Halo of crystallised InAs around an In droplet on InP(001)

What I want to show

An In droplet with its edge at radius R sits on InP(001) under an As flux J. It feeds In adatoms to the surface, and As turns them into InAs where it captures them. I claim that the deposit outside the droplet follows

N(r)/N(R) = K₀(r/ℓ)/K₀(R/ℓ), ℓ = √(D/(qJ)), r ≥ R.

The decay length ℓ scales as J^(−1/2). The halo width measured from the edge takes the same scaling at fixed R/ℓ, and also in the limit R ≫ ℓ.

Conventions

r is the distance from the droplet centre. J counts As atoms per area and time. D is the In adatom diffusion coefficient and n(r) the adatom number per area. q is a capture area, so k = qJ is the capture rate of one adatom. N(r) is the number of In atoms per area crystallised as InAs. K₀, K₁ and I₀ are modified Bessel functions.

Premises for both routes: the surface is flat and unbounded, with one circular droplet. D is isotropic, and D and k are uniform. The droplet is the only source of adatoms, so As–P exchange with the substrate adds none. Adatoms do not desorb or interact, and captured In stays where it is captured. The droplet is quasi-steady: R and the edge density n(R) = n_R are held fixed during the deposition time t, and the adatom profile has its steady form throughout.

Under these premises N(r) = k t n(r). The deposit has the shape of the adatom density, and both routes have to find n(r)/n_R.

Route 1: balance of adatoms on a ring

I take the ring between r and r + dr. The outward diffusion current per length is j = −D dn/dr. In steady state the net outflow from the ring is minus the capture in it:

d(r j)/dr = −k r n.

Inserting j and dividing by −r gives

D (n″ + n′/r) = k n.

With x = r/ℓ and ℓ² = D/k this becomes

d²n/dx² + (1/x) dn/dx − n = 0,

the modified Bessel equation of order zero. Its general solution is n = A I₀(x) + B K₀(x).

Far from the droplet n must vanish. I₀ grows without bound and K₀ decays, so A = 0. The edge condition n(R) = n_R fixes B = n_R/K₀(R/ℓ). Hence

n(r) = n_R K₀(r/ℓ)/K₀(R/ℓ),

and N(r) = k t n(r) gives the claimed profile.

I check the balance over the whole halo. From K₀′ = −K₁, the droplet loses

−2πR D n′(R) = 2π D n_R (R/ℓ) K₁(R/ℓ)/K₀(R/ℓ)

atoms per time. The total capture is 2πk ∫ n r dr from R to ∞. Since d(xK₁)/dx = −xK₀, that integral gives 2πkℓ² n_R (R/ℓ) K₁(R/ℓ)/K₀(R/ℓ). With kℓ² = D the two rates agree.

Route 2: ages of random walkers

Here I solve no differential equation. I ask how long ago an adatom found at r last touched the droplet.

Step 1: density from age. I first switch capture off in thought. The adatoms are then in equilibrium with the droplet, at density n_R everywhere. Let T be the time since an adatom at r last touched the droplet. In equilibrium a path and its reverse are equally likely. T therefore has the same distribution as the time a walker starting at r needs to reach the circle of radius R for the first time. A diffusing walker in two dimensions reaches that circle with probability one, so T is finite.

Now I switch capture on and keep the edge density at n_R. An adatom of age T has survived with probability e^(−kT), wherever it has been. Averaging over ages gives

n(r) = n_R ⟨e^(−kT)⟩.

Step 2: the average from a walk to the centre. The first arrival at the circle does not depend on what lies inside it. I may therefore replace the droplet by bare plane and let the walker go on. Its probability density at the centre after time t is

g(r,t) = exp(−r²/(4Dt))/(4πDt).

To get from r to the centre it must first reach the circle, at some time τ with probability density φ(τ). From there it starts afresh at distance R:

g(r,t) = ∫₀ᵗ φ(τ) g(R,t−τ) dτ.

I multiply by e^(−kt) = e^(−kτ) e^(−k(t−τ)) and integrate over t from 0 to ∞. The right side factorises:

G(r) = ⟨e^(−kT)⟩ G(R), G(r) = ∫₀^∞ e^(−kt) g(r,t) dt.

Step 3: the integral. With u = kt and z = r/ℓ,

G(r) = (1/(4πD)) ∫₀^∞ exp(−u − z²/(4u)) du/u.

Substituting u = (z/2)eˢ turns the exponent into −z cosh s and du/u into ds, with s running from −∞ to ∞. Since K₀(z) = ∫₀^∞ exp(−z cosh s) ds, the integral equals 2K₀(z), and

G(r) = K₀(r/ℓ)/(2πD).

The prefactor cancels in the quotient:

n(r)/n_R = G(r)/G(R) = K₀(r/ℓ)/K₀(R/ℓ).

This is the profile of Route 1.

From the profile to the halo width

I define the width w by the fall of the deposit to 1/e of its edge value:

K₀((R + w)/ℓ) = K₀(R/ℓ)/e.

Everything here depends on lengths divided by ℓ. With ρ = R/ℓ this means w = ℓ f(ρ), where f solves

∫ p(z) dz = 1 from z = ρ to z = ρ + f, p(z) = −d ln K₀/dz = K₁(z)/K₀(z).

Three properties of p settle the scaling.

(a) K₁(z) = ∫₀^∞ cosh s exp(−z cosh s) ds exceeds K₀(z), so p > 1. Hence f < 1 and w < ℓ.

(b) By the Cauchy–Schwarz inequality, the integral for K₀ makes ln K₀ strictly convex in z, so p decreases. A larger ρ then needs a longer interval to collect the same integral, and f grows with ρ.

(c) For large z both K₀ and K₁ approach √(π/(2z)) e^(−z), so p → 1 and f → 1.

If R/ℓ is the same at two fluxes, f is the same and w scales as J^(−1/2). If R is fixed and R ≫ ℓ, w approaches ℓ = √(D/q) J^(−1/2). At fixed finite R a higher flux raises ρ and with it f, so w shrinks by a smaller factor than ℓ does.

Numbers for a model droplet

I assume D = 2 × 10⁻¹⁰ cm²/s and q = 0.1 nm². The lengths below therefore belong to this model and are not measured properties of In on InP. I compare the fluxes J₁ = 10¹⁵ cm⁻² s⁻¹ and J₂ = 4 × 10¹⁵ cm⁻² s⁻¹.

Capture rate: 1 s⁻¹ at J₁ and 4 s⁻¹ at J₂.
Decay length ℓ: 141 nm at J₁ and 70.7 nm at J₂.

Droplet with R = 120 nm:
w = 103 nm at J₁ and 58.0 nm at J₂.

Droplet with R = 3000 nm:
w = 138 nm at J₁ and 69.9 nm at J₂.

The mean exponent between the two fluxes is s = ln(w₂/w₁)/ln(J₂/J₁). It comes to −0.416 for the smaller droplet and −0.492 for the larger one. Both lie above −1/2, as (b) requires, and the larger droplet comes closer to it.

The halo widths w of the two droplets are compared with the decay length ℓ as the flux J varies, at fixed D = 2 × 10⁻¹⁰ cm²/s and q = 0.1 nm². For R = 120 nm, w lies well below ℓ at low flux, falls less steeply and approaches ℓ as J rises. For R = 3000 nm, w is closer to ℓ throughout and nearly follows its J^(−1/2) line.

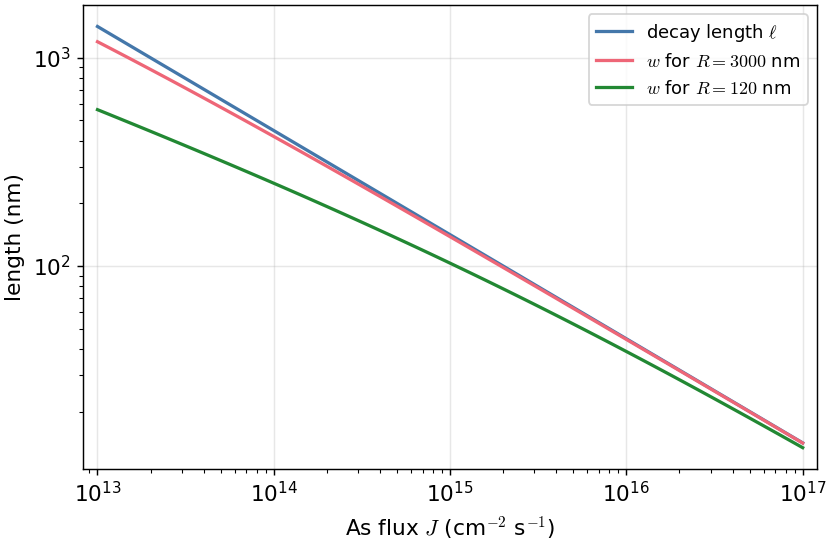

What each route assumes

Both routes use the premises listed at the start. For the J^(−1/2) law, the ratio D/q must also be independent of J. If this ratio varies with flux, ℓ = √(D/(qJ)) still holds at each J, but its dependence on J includes that of D/q. The edge density n_R may depend on J, because it cancels from N(r)/N(R).

Route 1 assumes that
– adatoms form a continuous density that obeys Fick's law;
– the density is radially symmetric and vanishes far from the droplet;
– the edge density has a fixed value n_R, whatever process maintains it.

It makes no use of path reversal or of an equilibrium state without capture.

Route 2 assumes that
– each adatom is an independent walker with Gaussian spreading on the free plane;
– without capture the adatoms reach equilibrium with the droplet at uniform density n_R, and their paths are reversible;
– capture strikes at the same rate k at every place and age, so that survival is e^(−kT);
– the walk has no memory, so that it starts afresh on the circle.